Dear Ines,

The mean squared distance between two electrons in Gaussian clouds is $R^2+3/(2\rho)$, and this formula rests on one assumption about the pair: the position of one electron says nothing about the position of the other. For the $\sigma_g$ pair of a model H$_2$ molecule in a minimal basis, dropping the assumption raises the mean by 9.06 per cent at first order. For a short-ranged version of the same quantity the correction changes sign. Here is the derivation of both statements.

I use atomic units: lengths in $a_0$, Gaussian exponents in $a_0^{-2}$, energies in $E_h$. The nuclei are fixed, the orbitals are real, and the pair is a spin singlet, so its spatial wavefunction is symmetric.

Start with the formula itself. Let electron 1 have a normalised Gaussian density with exponent $p$ and centre $\mathbf P$, and electron 2 one with exponent $q$ and centre $\mathbf Q$. Write $\mathbf R=\mathbf P-\mathbf Q$ and $\rho=pq/(p+q)$. The square of the distance splits into one-electron pieces,
\begin{equation}
r_{12}^2=r_1^2+r_2^2-2\,\mathbf r_1\cdot\mathbf r_2 .
\label{split}
\end{equation}
The second moments are $\langle r_1^2\rangle=P^2+3/(2p)$ and $\langle r_2^2\rangle=Q^2+3/(2q)$. If the pair density is the product of the two clouds, the last term averages to a product of dipoles, $\langle\mathbf r_1\cdot\mathbf r_2\rangle=\mathbf P\cdot\mathbf Q$. Since $1/p+1/q=1/\rho$, the sum is
\begin{equation}
\langle r_{12}^2\rangle=R^2+\frac{3}{2\rho}.
\label{mean}
\end{equation}

The damped kernel $r_{12}^2\exp(-\gamma r_{12}^2)$, with $\gamma\ge 0$, follows from the same product. The difference of two independent Gaussian vectors is again Gaussian, and their variances add. The vector $\mathbf r=\mathbf r_1-\mathbf r_2$ therefore has the density $(\rho/\pi)^{3/2}\exp(-\rho|\mathbf r-\mathbf R|^2)$. Completing the square gives
\begin{equation}
\int e^{-\rho|\mathbf r-\mathbf R|^2}e^{-\gamma r^2}\,d^3r
=\left(\frac{\pi}{\rho+\gamma}\right)^{3/2}e^{-\gamma T/(\rho+\gamma)},\qquad T=\rho R^2 .
\label{gauss}
\end{equation}
Applying $-d/d\gamma$ to both sides brings down a factor $r^2$ on the left:
\begin{equation}
G_0=\left(\frac{\pi}{\rho+\gamma}\right)^{3/2}e^{-\gamma T/(\rho+\gamma)}
\left[\frac{3}{2(\rho+\gamma)}+\frac{\rho T}{(\rho+\gamma)^2}\right].
\label{geminal}
\end{equation}
The mean over normalised clouds is $(\rho/\pi)^{3/2}G_0$. At $\gamma=0$ it returns (\ref{mean}).

Now look at where independence was used. The identity (\ref{split}) holds for any two positions, and the second moments need nothing beyond the density of each electron. The assumption enters at the dipole term. For a general pair,
\begin{equation}
\langle r_{12}^2\rangle=\langle r_1^2\rangle+\langle r_2^2\rangle
-2\langle\mathbf r_1\rangle\cdot\langle\mathbf r_2\rangle-2\,\mathcal C,
\qquad
\mathcal C=\langle\mathbf r_1\cdot\mathbf r_2\rangle-\langle\mathbf r_1\rangle\cdot\langle\mathbf r_2\rangle .
\label{cov}
\end{equation}
The covariance $\mathcal C$ vanishes for a product density. If the electrons tend to sit on opposite sides of the molecule, $\mathcal C$ is negative and the mean squared distance grows. In (\ref{geminal}) the assumption enters one step earlier, where the variances of the two clouds were added.

To get $\mathcal C$ for the molecule we need its orbitals. Put the nuclei at $z=-d/2$ (atom A) and $z=+d/2$ (atom B), with one normalised Gaussian on each,
\begin{equation}
\chi_{A}(\mathbf r)=\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf A|^2},
\qquad S=\langle\chi_A|\chi_B\rangle=e^{-ad^2/2},
\end{equation}
and $\chi_B$ likewise. The two molecular orbitals are
\begin{equation}
\sigma_g=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad
\sigma_u=\frac{\chi_B-\chi_A}{\sqrt{2(1-S)}} .
\end{equation}
The model has an assumed separation $d=$ 1.4 $a_0$ and an assumed exponent $a=$ 0.4 $a_0^{-2}$, which give $S=$ 0.676. All numbers below belong to this model.

The uncorrelated pair is $\sigma_g(\mathbf r_1)\sigma_g(\mathbf r_2)$. Its density is a product, so $\mathcal C=0$, and the dipole of $\sigma_g^2$ vanishes by inversion symmetry about the midpoint. What remains is twice the second moment. The product $\chi_A\chi_B$ is $S$ times a normalised Gaussian at the midpoint, while $\chi_A^2$ and $\chi_B^2$ are normalised Gaussians at the nuclei. All three have exponent $2a$. Hence
\begin{equation}
\langle r^2\rangle_{g}=\frac{3}{4a}+\frac{d^2}{4(1+S)},\qquad
\langle r^2\rangle_{u}=\frac{3}{4a}+\frac{d^2}{4(1-S)},
\label{second}
\end{equation}
and the uncorrelated mean is
\begin{equation}
\langle r_{12}^2\rangle_0=\frac{3}{2a}+\frac{d^2}{2(1+S)} .
\label{zero}
\end{equation}
Its value is 4.33 $a_0^2$.

To drop the assumption, let the pair mix. In this basis the singlet states that are even under inversion are spanned by $\sigma_g\sigma_g$ and $\sigma_u\sigma_u$, because $\sigma_g\sigma_u$ is odd. The ground state of this symmetry can be written
\begin{equation}
\Psi=\frac{\sigma_g(\mathbf r_1)\sigma_g(\mathbf r_2)-t\,\sigma_u(\mathbf r_1)\sigma_u(\mathbf r_2)}{\sqrt{1+t^2}} .
\label{psi}
\end{equation}
Its square contains a cross term that is not a density of one electron times a density of the other:
\begin{equation}
\Psi^2=\frac{\sigma_g^2(1)\,\sigma_g^2(2)-2t\,[\sigma_g\sigma_u](1)\,[\sigma_g\sigma_u](2)+t^2\sigma_u^2(1)\,\sigma_u^2(2)}{1+t^2}.
\label{density}
\end{equation}
Integrate the cross term over electron 2 and it vanishes, because the orbitals are orthogonal. The density of a single electron therefore has no term linear in $t$. The covariance does have one. In $\langle\sigma_g|z|\sigma_u\rangle$ the overlap parts cancel, leaving the difference between the positions of the two atoms:
\begin{equation}
\langle\sigma_g|z|\sigma_u\rangle=\frac{d}{2\sqrt{1-S^2}},\qquad
\mathcal C=-\frac{2t}{1+t^2}\,\frac{d^2}{4(1-S^2)} .
\label{dip}
\end{equation}
Inserting this in (\ref{cov}) and keeping the term linear in $t$ gives the first correction,
\begin{equation}
\delta_1=\frac{t\,d^2}{1-S^2}.
\label{first}
\end{equation}
With the $t^2$ part of the one-electron density from (\ref{second}) and the normalisation included, the full change within the two configurations is
\begin{equation}
\delta=\frac{t\,d^2}{1-S^2}\;\frac{1+St}{1+t^2}.
\label{full}
\end{equation}
The linear term thus falls short of the full change when $0<t<S$ and overshoots it when $t>S$.

A known wavefunction tests the algebra. At $t=(1-S)/(1+S)$ the terms with both electrons on one atom cancel in (\ref{psi}), which becomes the Heitler--London function, proportional to $\chi_A(1)\chi_B(2)+\chi_B(1)\chi_A(2)$. Adding (\ref{zero}) and (\ref{full}) at this $t$ gives $3/(2a)+d^2/(1+S^2)$. Direct counting agrees. The density has two parts of weight 1 with the clouds a distance $d$ apart, and one part of weight $2S^2$ with both clouds at the midpoint, so the average of $R^2$ is $2d^2/(2+2S^2)$.

The mixing $t$ comes from the electron repulsion. To find it, and to treat the damped kernel as well, take any function $f(r_{12})$ and let $\bar f(R)$ be its mean over two normalised Gaussians of exponent $2a$ whose centres are a distance $R$ apart. Here $\rho=a$. The orbital products are sums of such Gaussians, so counting the pairs of centres gives
\begin{equation}
M_{\pm}[f]=\frac{(2+4S^2)\bar f(0)\pm 8S\,\bar f(d/2)+2\bar f(d)}{4(1\pm S)^2},
\label{Mpm}
\end{equation}
\begin{equation}
X[f]=\frac{\bar f(0)-\bar f(d)}{2(1-S^2)} .
\label{X}
\end{equation}
$M_+$ is the mean of $f$ in $\sigma_g\sigma_g$, $M_-$ is the mean in $\sigma_u\sigma_u$, and $X$ couples the two.

For the repulsion $f=1/r_{12}$, the mean is the electrostatic potential of a Gaussian charge of exponent $a$:
\begin{equation}
\bar f(R)=\frac{\mathrm{erf}(\sqrt a\,R)}{R},\qquad \bar f(0)=2\sqrt{\frac{a}{\pi}} .
\label{coul}
\end{equation}
The attraction to a nucleus has the same form with exponent $2a$. Call it $v(R)=\mathrm{erf}(\sqrt{2a}\,R)/R$, with $v(0)=2\sqrt{2a/\pi}$. Kinetic energy and attraction together give the one-electron elements
\begin{equation}
h_{AA}=\frac{3a}{2}-v(0)-v(d),\qquad
h_{AB}=S\left[\frac{a}{2}(3-ad^2)-2v(d/2)\right],
\end{equation}
and the orbital values $h_g=(h_{AA}+h_{AB})/(1+S)$ and $h_u=(h_{AA}-h_{AB})/(1-S)$. The configuration energies are $E_g=2h_g+M_+[1/r_{12}]$ and $E_u=2h_u+M_-[1/r_{12}]$. The nuclear repulsion shifts both equally and drops out of $t$. The coupling is $K=X[1/r_{12}]$. It is positive, because it is the electrostatic energy integral of the charge distribution $\sigma_g\sigma_u$ with itself. With $\Delta=(E_u-E_g)/2$, the lower eigenvector of the two-by-two energy matrix has
\begin{equation}
t=\frac{K}{\Delta+\sqrt{\Delta^2+K^2}} .
\label{t}
\end{equation}
Positive $K$ makes $t$ positive, so by (\ref{dip}) the covariance is negative: repulsion puts the electrons on opposite sides more often than independence would.

In the model, $K=$ 0.138 $E_h$ and $E_u-E_g=$ 1.25 $E_h$, so $t=$ 0.109. The first correction (\ref{first}) is then
\[
\delta_1=\mbox{0.393}\;a_0^2 ,
\]
which is 9.06 per cent of the uncorrelated mean. The full change (\ref{full}) is 0.417 $a_0^2$, and the linear term accounts for 94.2 per cent of it. As a root-mean-square distance, the pair goes from 1.10 \AA\ to 1.15 \AA.

You may prefer to see this as a dipole fluctuation. The electronic dipole about the midpoint is $-(\mathbf r_1+\mathbf r_2)$ in units of $ea_0$, and
\begin{equation}
|\mathbf r_1+\mathbf r_2|^2+|\mathbf r_1-\mathbf r_2|^2=2r_1^2+2r_2^2 .
\end{equation}
The mean of the right-hand side has no term linear in $t$. At first order, the mean square dipole therefore loses what the mean squared distance gains. Both start from the value (\ref{zero}), since $\langle\mathbf r_1\cdot\mathbf r_2\rangle=0$ in the uncorrelated pair. The same 9.06 per cent is thus the first-order reduction of the dipole fluctuation.

Stretching the model molecule shows when the first correction stops being enough. The exponent stays fixed and $t$ is recomputed from (\ref{t}); the last three columns are in $a_0^2$.
\begin{center}
\begin{tabular}{cccccc}
$d$ ($a_0$) & $S$ & $t$ & $\langle r_{12}^2\rangle_0$ & $\delta_1$ & $\delta$ \\
\hline
1.4 & 0.676 & 0.109 & 4.33 & 0.393 & 0.417 \\
2.80 & 0.208 & 0.344 & 6.99 & 2.82 & 2.70 \\
4.20 & 0.0294 & 0.758 & 12.3 & 13.4 & 8.69
\end{tabular}
\end{center}
In the first row $t<S$ and the linear term falls short; in the other two $t>S$ and it overshoots. For $d\to\infty$ the overlap vanishes, the two configurations become degenerate, and $t\to 1$. The ratio $\delta/\delta_1$ then tends to $1/2$, so the linear term is twice the full change. The sum of (\ref{zero}) and (\ref{full}) grows as $d^2$, as it must with one electron on each atom.

The damped kernel is now a short step. For $f=r_{12}^2\exp(-\gamma r_{12}^2)$, equation (\ref{geminal}) with $\rho=a$ gives
\begin{equation}
\bar f(R)=\left(\frac{a}{a+\gamma}\right)^{3/2}e^{-\gamma aR^2/(a+\gamma)}
\left[\frac{3}{2(a+\gamma)}+\frac{a^2R^2}{(a+\gamma)^2}\right].
\label{fbar}
\end{equation}
The cross term of (\ref{density}) contributes $-2tX[f]$, so the first correction to the pair mean is
\begin{equation}
\delta_1[f]=t\,\frac{\bar f(d)-\bar f(0)}{1-S^2}.
\label{firstf}
\end{equation}
At $\gamma=0$ the numerator is $t\,d^2$ and (\ref{first}) returns. The integral (\ref{geminal}) itself survives the loss of independence, since it supplies every $\bar f$ in the correction. What changes is the set of weights with which these integrals enter the pair mean.

The sign of (\ref{firstf}) depends on $\gamma$. Setting $\bar f(d)=\bar f(0)$ in (\ref{fbar}) gives
\begin{equation}
\exp\left(\frac{\gamma ad^2}{a+\gamma}\right)-1=\frac{2a^2d^2}{3(a+\gamma)} .
\label{cross}
\end{equation}
The left side rises from zero with $\gamma$ and the right side falls towards zero, so there is one solution $\gamma^*$. Because $e^x-1>x$ for $x>0$, the left side already exceeds the right at $\gamma=2a/3$, which means $\gamma^*<2a/3$. In the model $\gamma^*=$ 0.230 $a_0^{-2}$. Below this value the first correction raises the mean of the kernel; above it, the first correction lowers the mean. The kernel peaks at $r_{12}=1/\sqrt\gamma$, so a large $\gamma$ selects close pairs, and these are the ones that repulsion depletes.

The first correction $\delta_1[f]$ stays close to the full change within the two configurations as $\gamma$ varies. Both are plotted as percentages of the uncorrelated mean $M_+[f]$, with $d=$ 1.4 $a_0$ and $a=$ 0.4 $a_0^{-2}$ held fixed. They start positive for the undamped kernel and end negative for the short-ranged one, and the first correction passes through zero at $\gamma^*$.

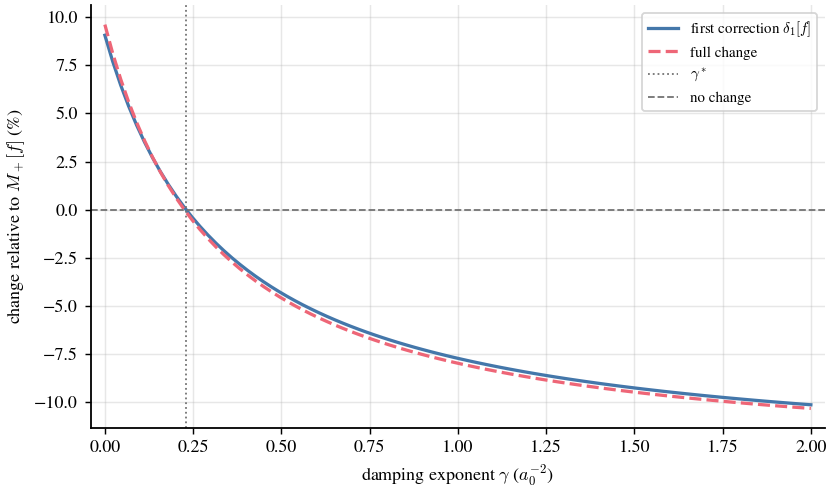

For three chosen values of $\gamma$ and the undamped case, at the original separation, the means and changes in $a_0^2$ are as follows. The full change uses $M_-$ and the normalisation as well.
\begin{center}
\begin{tabular}{ccccc}
$\gamma$ ($a_0^{-2}$) & $M_+[f]$ & $\delta_1[f]$ & $\delta_1/M_+$ (\%) & full change \\
\hline
0 & 4.33 & 0.393 & 9.06 & 0.417 \\
0.1 & 2.29 & 0.0914 & 3.99 & 0.0939 \\
0.5 & 0.464 & −0.0201 & −4.33 & −0.0213 \\
2 & 0.0365 & −0.00370 & −10.1 & −0.00377
\end{tabular}
\end{center}

So when you read $R^2+3/(2\rho)$, or its damped relative, as a property of an electron pair, you are treating the two positions as independent. For this model of H$_2$ at $d=$ 1.4 $a_0$, the first repair is $t\,d^2/(1-S^2)$, or 0.393 $a_0^2$ on top of 4.33 $a_0^2$.

Yours,\\
Tomas